# Super-lateral growth length before nucleation

A laser pulse melts a thin silicon film on oxide through its whole thickness, except at a few places where solid remains. As the melt cools, each remnant acts as a seed and its crystal grows sideways into the undercooled liquid. This super-lateral growth ends when new crystals nucleate in the melt, unless the fronts of neighbouring crystals meet first. The distance covered until nucleation follows from three quantities: the cooling rate, the mobility of the front and the undercooling at which nucleation sets in.

## Premises and conventions

The film has thickness $h$ and lies in a plane. A seed has a straight edge, and the solid–liquid front is a vertical plane parallel to that edge, reaching from the oxide to the free surface. One coordinate $x$, normal to the edge, therefore describes the growth.

The undercooling is
$$\Delta T = T_m - T ,$$
where $T_m$ is the melting temperature and $T$ the film temperature. It is positive below the melting point. The premises are these.

1. **Uniform temperature.** At each instant $T$ has the same value everywhere in the melt and at the front.
2. **Constant cooling rate.** The melt cools at the net rate $R=-dT/dt>0$, with any latent heat already accounted for.
3. **Linear kinetics.** The front advances with velocity $v=b\,\Delta T$, where the kinetic coefficient $b>0$ is constant up to the onset of nucleation.
4. **Sharp nucleation threshold.** No crystal nucleates while $\Delta T<\Delta T_n$. When $\Delta T$ reaches $\Delta T_n$, nucleation fills the remaining melt and the front stops.

Time starts when the cooling melt passes $T_m$, so that
$$\Delta T(t)=Rt . \tag{1}$$
The position $x=0$ is that of the front at $t=0$. Any melting back of the seed at higher temperature has then ended, because $v$ changes sign at $\Delta T=0$.

## Origin of the linear law

Premise 3 can be traced to the exchange of atoms across the front. Let atoms join the crystal at a rate that would by itself move the front at velocity $v_0$. Let the ratio of the leaving rate to the joining rate be $\exp(-\Delta\mu/k_BT)$, as detailed balance requires for a chemical potential that is higher in the liquid by $\Delta\mu$. The net velocity is
$$v=v_0\left[1-\exp\left(-\frac{\Delta\mu}{k_BT}\right)\right].$$

If solid and liquid have equal heat capacities, the enthalpy of melting per atom $\ell$ and the entropy of melting $\ell/T_m$ do not depend on temperature. Hence
$$\Delta\mu=\ell-T\,\frac{\ell}{T_m}=\frac{\ell\,\Delta T}{T_m}.$$
The exponent is $-\ell\,\Delta T/(k_BT_mT)$. To first order in $\Delta T$ the factor $T$ in its denominator is replaced by $T_m$, and $v_0$ by its value at $T_m$. This gives
$$v=b\,\Delta T,\qquad b=\frac{v_0\,\ell}{k_BT_m^2}. \tag{2}$$
The first-order expansion supplies the form of the law near $T_m$. Premise 3 extends this form, with constant $b$, to $\Delta T_n$.

## The distance travelled

By definition $dx/dt=v$. Inserting the linear law and equation (1) gives
$$\frac{dx}{dt}=bRt .$$
Since $x(0)=0$, integration yields
$$x(t)=\tfrac12\,bRt^2 . \tag{3}$$
The front starts from rest and has the constant acceleration $bR$.

Nucleation begins when $Rt=\Delta T_n$, that is at
$$t_n=\frac{\Delta T_n}{R}. \tag{4}$$
The lateral growth length is the position of the front at this time:
$$\boxed{X=x(t_n)=\frac{b\,\Delta T_n^{2}}{2R}} \tag{5}$$

The same result follows with undercooling as the variable of integration. From $d(\Delta T)=R\,dt$,
$$X=\int_0^{t_n}v\,dt=\frac1R\int_0^{\Delta T_n}v(\Delta T)\,d(\Delta T). \tag{6}$$
The growth length is thus the area under the curve of velocity against undercooling, divided by the cooling rate. For the linear law this area is a triangle with base $\Delta T_n$ and height $b\,\Delta T_n$, which reproduces equation (5). Equation (6) needs no linear kinetics and holds for any integrable $v(\Delta T)$ under the other premises.

With the final velocity $v_n=b\,\Delta T_n$, equation (5) becomes
$$X=\tfrac12\,v_nt_n .$$
The factor one half expresses that the mean velocity is half the final one.

The dependence on the parameters follows from the logarithm of equation (5):
$$\frac{dX}{X}=\frac{db}{b}+2\,\frac{d(\Delta T_n)}{\Delta T_n}-\frac{dR}{R}.$$
The threshold enters twice, since a larger $\Delta T_n$ lengthens the time of growth and raises the mean velocity in the same proportion.

## Two seeds facing each other

Let two parallel seed edges enclose a melt of width $S$ at $t=0$. Both fronts obey equation (3), which in terms of undercooling reads $x=b\,\Delta T^2/(2R)$. They meet when each has covered $S/2$, hence at the undercooling
$$\Delta T_c=\sqrt{\frac{RS}{b}} . \tag{7}$$
The gap closes without nucleation if $\Delta T_c<\Delta T_n$. Squaring this condition and using equation (5) gives
$$S<2X .$$
If instead $S>2X$, each front stops after the distance $X$. A strip of width $S-2X$ remains in the middle and is filled by nucleated crystals. Its share of the gap is $1-2X/S$.

## The threshold as a limit of random nucleation

Premise 4 replaces a random event by a fixed undercooling. A model of the random event shows in which limit this is justified and how $\Delta T_n$ depends on the cooling rate.

Let the first nucleus in a melt region of fixed volume $V$ end the travel of the front. The gap is wide enough that the front does not enter this region before that event. Nuclei appear independently of one another, at a rate per volume
$$J=K\,\Delta T^{\,p-1},\qquad p>2,$$
with constants $K$ and $p$. Premises 1 to 3 are kept.

The expected number of nuclei formed between $T_m$ and the undercooling $\Delta T$ is
$$N(\Delta T)=V\int_0^{t}J\,dt'=\frac{V}{R}\int_0^{\Delta T}K u^{p-1}\,du=\frac{VK\,\Delta T^{\,p}}{pR}. \tag{8}$$
Define $\Delta T_n$ as the undercooling at which this number is one:
$$\Delta T_n=\left(\frac{pR}{VK}\right)^{1/p},\qquad N(\Delta T)=\left(\frac{\Delta T}{\Delta T_n}\right)^{p}. \tag{9}$$
For independent events the number of nuclei follows a Poisson distribution. The probability that none has formed is therefore
$$P(\Delta T)=\exp\left[-\left(\frac{\Delta T}{\Delta T_n}\right)^{p}\right]. \tag{10}$$
Let $p\to\infty$ at fixed $\Delta T_n$. Then $P\to1$ for $\Delta T<\Delta T_n$ and $P\to0$ for $\Delta T>\Delta T_n$. This limit is the sharp threshold of premise 4.

### Mean and spread of the growth length

For finite $p$ the travel ends at a random undercooling $y\,\Delta T_n$, and its length is $Xy^2$, with $X$ from equation (5). The probability density of $y$ is the negative derivative of $\exp(-y^p)$, namely $p\,y^{p-1}\exp(-y^p)$. The average is taken over $0<y<\infty$. This extends the model beyond $\Delta T=T_m$, where the probability remaining is $\exp[-(T_m/\Delta T_n)^p]$. With the substitution $z=y^p$,
$$\langle x\rangle=X\int_0^\infty y^2\,p\,y^{p-1}e^{-y^p}\,dy=X\int_0^\infty z^{2/p}e^{-z}\,dz=X\,\Gamma\left(1+\frac2p\right). \tag{11}$$
In the same way $\langle x^2\rangle=X^2\,\Gamma(1+4/p)$, so the standard deviation is
$$\sigma_x=X\sqrt{\Gamma\left(1+\frac4p\right)-\Gamma\left(1+\frac2p\right)^2}. \tag{12}$$

The gamma function is strictly convex for positive argument, and $\Gamma(1)=\Gamma(2)=1$. For $p>2$ the argument in equation (11) lies between 1 and 2, and the mean length is therefore smaller than $X$. As $p\to\infty$ both gamma functions tend to 1, so that $\langle x\rangle\to X$ and $\sigma_x\to0$.

### Dependence on the cooling rate

Equation (9) makes the threshold itself a function of $R$. Inserting it in equation (5) gives
$$X=\frac{b}{2R}\left(\frac{pR}{VK}\right)^{2/p}\propto R^{-1+2/p}. \tag{13}$$
Faster cooling shortens the growth, since $p>2$. The decrease is weaker than $1/R$, because the melt reaches a larger undercooling before the first nucleus appears. The law $X\propto1/R$ is recovered for $p\to\infty$.

## Heat loss to the oxide and latent heat

The cooling rate can be expressed by the heat flux into the oxide. This also shows how latent heat changes the result when the flux, and not the cooling rate, is constant. The threshold is again taken as sharp.

Consider the gap of width $S$ between two facing seeds. Premises 1, 3 and 4 are kept, and premise 2 is replaced by the following:

- The oxide takes up a constant heat flux $\Phi$ per area over the whole gap.
- No other heat leaves or enters the gap. In particular, none is exchanged with the seeds.
- The solid regrown in the gap has the same temperature $T$ as the melt.
- Solid and liquid have the same constant heat capacity per volume $c$ and the same density. The latent heat per volume $L$ is then constant too.

Count the enthalpy per volume as $cT$ in the liquid and $cT-L$ in the solid. When each front has travelled $x$, the enthalpy of the gap per length along the seed edge is
$$H=h\,(ScT-2xL).$$
Its rate of change is $-\Phi S$. Differentiating, dividing by $hSc$ and using $dT/dt=-d(\Delta T)/dt$ gives
$$\frac{d(\Delta T)}{dt}=R_0-\frac{2\Theta}{S}\,v,\qquad R_0=\frac{\Phi}{ch},\qquad \Theta=\frac{L}{c}. \tag{14}$$
The second term is the heating by the two fronts. It vanishes for $S\to\infty$ at fixed $v$, and the cooling rate is then constant with $R=R_0$. Equation (5) becomes
$$X_0=\frac{b\,c\,h\,\Delta T_n^2}{2\Phi}. \tag{15}$$
At a given flux the growth length is proportional to the film thickness, because a thicker film stores more heat per area and cools more slowly.

### Growth length in a finite gap

With $v=b\,\Delta T$ and $\kappa=2\Theta b/S$, equation (14) reads
$$\frac{d(\Delta T)}{dt}=R_0-\kappa\,\Delta T,\qquad \Delta T(t)=\frac{R_0}{\kappa}\left(1-e^{-\kappa t}\right). \tag{16}$$
The undercooling rises towards $R_0/\kappa$ without reaching it. Whether this undercooling would reach the threshold, if the fronts did not meet first, is decided by
$$\varepsilon=\frac{\kappa\,\Delta T_n}{R_0}=\frac{2\Theta b\,\Delta T_n}{SR_0}. \tag{17}$$

**Case $\varepsilon\ge1$.** Here $R_0/\kappa\le\Delta T_n$, and the threshold is not reached. The velocity tends to the positive value $bR_0/\kappa$, so the fronts meet. This happens in every gap with
$$S\le S_1=\frac{2\Theta b\,\Delta T_n}{R_0}=2X_0\,\frac{2\Theta}{\Delta T_n}. \tag{18}$$

**Case $\varepsilon<1$.** Dividing $dx/dt=b\,\Delta T$ by equation (16) gives the travel per undercooling. Integration with $\Delta T=s\,\Delta T_n$ yields
$$X_L=\int_0^{\Delta T_n}\frac{b\,\Delta T\,d(\Delta T)}{R_0-\kappa\,\Delta T}=\frac{b\,\Delta T_n^2}{R_0}\int_0^1\frac{s\,ds}{1-\varepsilon s}.$$
Writing $s/(1-\varepsilon s)=\left[1/(1-\varepsilon s)-1\right]/\varepsilon$ and integrating both terms,
$$X_L=X_0\,G(\varepsilon),\qquad G(\varepsilon)=-\frac{2\left[\ln(1-\varepsilon)+\varepsilon\right]}{\varepsilon^2}. \tag{19}$$
This is the growth length provided that $2X_L\le S$; otherwise the fronts meet first.

The expansion $\ln(1-\varepsilon)=-\varepsilon-\varepsilon^2/2-\varepsilon^3/3-\dots$ gives
$$G(\varepsilon)=1+\tfrac23\,\varepsilon+\dots$$
Thus $X_L\to X_0$ for $\varepsilon\to0$. For $0<\varepsilon<1$ the integrand $s/(1-\varepsilon s)$ exceeds $s$, and therefore $X_L>X_0$. Latent heat delays the approach to the threshold and lengthens the growth.

## Numerical illustration

Take a model of an excimer-laser-melted silicon film on oxide, of thickness $h=$ 50 nm. All other parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| kinetic coefficient $b$ | 0.05 m/(s K) |
| nucleation undercooling $\Delta T_n$ | 300 K |
| heat flux into the oxide $\Phi$ | 6 × 10⁸ W/m² |
| heat capacity per volume $c$ | 2.5 × 10⁶ J/(m³ K) |
| latent heat per volume $L$ | 4 × 10⁹ J/m³ |
| width of the gap $S$ | 100 µm |
| nucleation exponent $p$ | 20 |

**Constant cooling rate.** Without the heating by the fronts the melt cools at
$$R_0=\frac{\Phi}{ch},$$
which is 4.80 × 10⁹ K/s. The threshold is reached after $t_n=\Delta T_n/R_0=$ 62.5 ns, when the front moves at $v_n=b\,\Delta T_n=$ 15 m/s. Equation (5) gives the growth length
$$X_0=\frac{b\,\Delta T_n^2}{2R_0},$$
which is 469 nm. At this constant cooling rate two facing fronts close a gap of up to $2X_0=$ 938 nm before nucleation.

**Random nucleation.** With the assumed exponent, and with $\Delta T_n$ now the undercooling at which one nucleus is expected, equations (11) and (12) give a mean length of 446 nm and a standard deviation of 53.7 nm.

**Latent heat at constant flux.** The ratio $\Theta=L/c$ is 1600 K. For the assumed gap, equation (17) gives $\varepsilon=$ 0.100, which is below 1. The factor in equation (19) is $G=$ 1.072, and the sharp-threshold growth length becomes $X_L=$ 503 nm. Since $2X_L<S$, the fronts do not meet first, and nucleation does occur. By equation (18), gaps up to $S_1=$ 10 µm close without nucleation at this flux. The width $S_1$ exceeds $2X_0$ by the factor $2\Theta/\Delta T_n=$ 10.7, because in a narrow gap the latent heat of the two fronts holds the melt above the nucleation temperature.

The plot below shows the undercooling against time from equation (16) for three gap widths, together with the line $\Delta T=R_0t$, for the film thickness and the other parameters given above; beyond $\Delta T_n$ the curves are continued as if no crystal nucleated. In the widest of the three gaps latent heat only delays the crossing of the threshold. At $S=S_1$ the undercooling approaches $\Delta T_n$ from below, and in the narrowest gap it levels off well short of it.

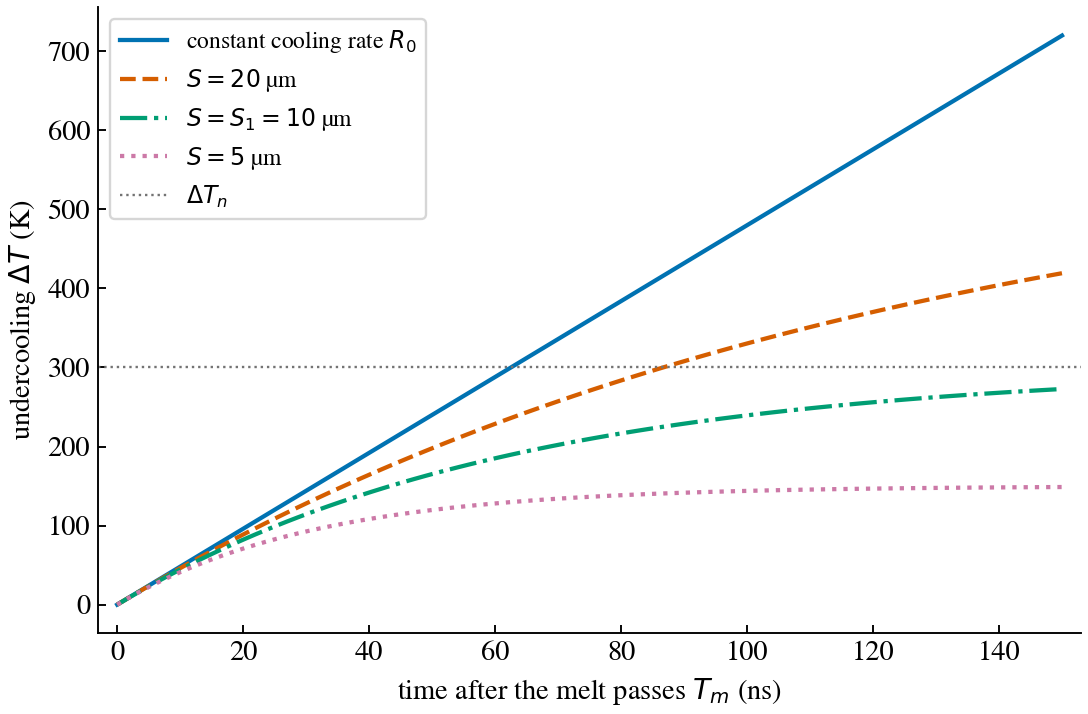

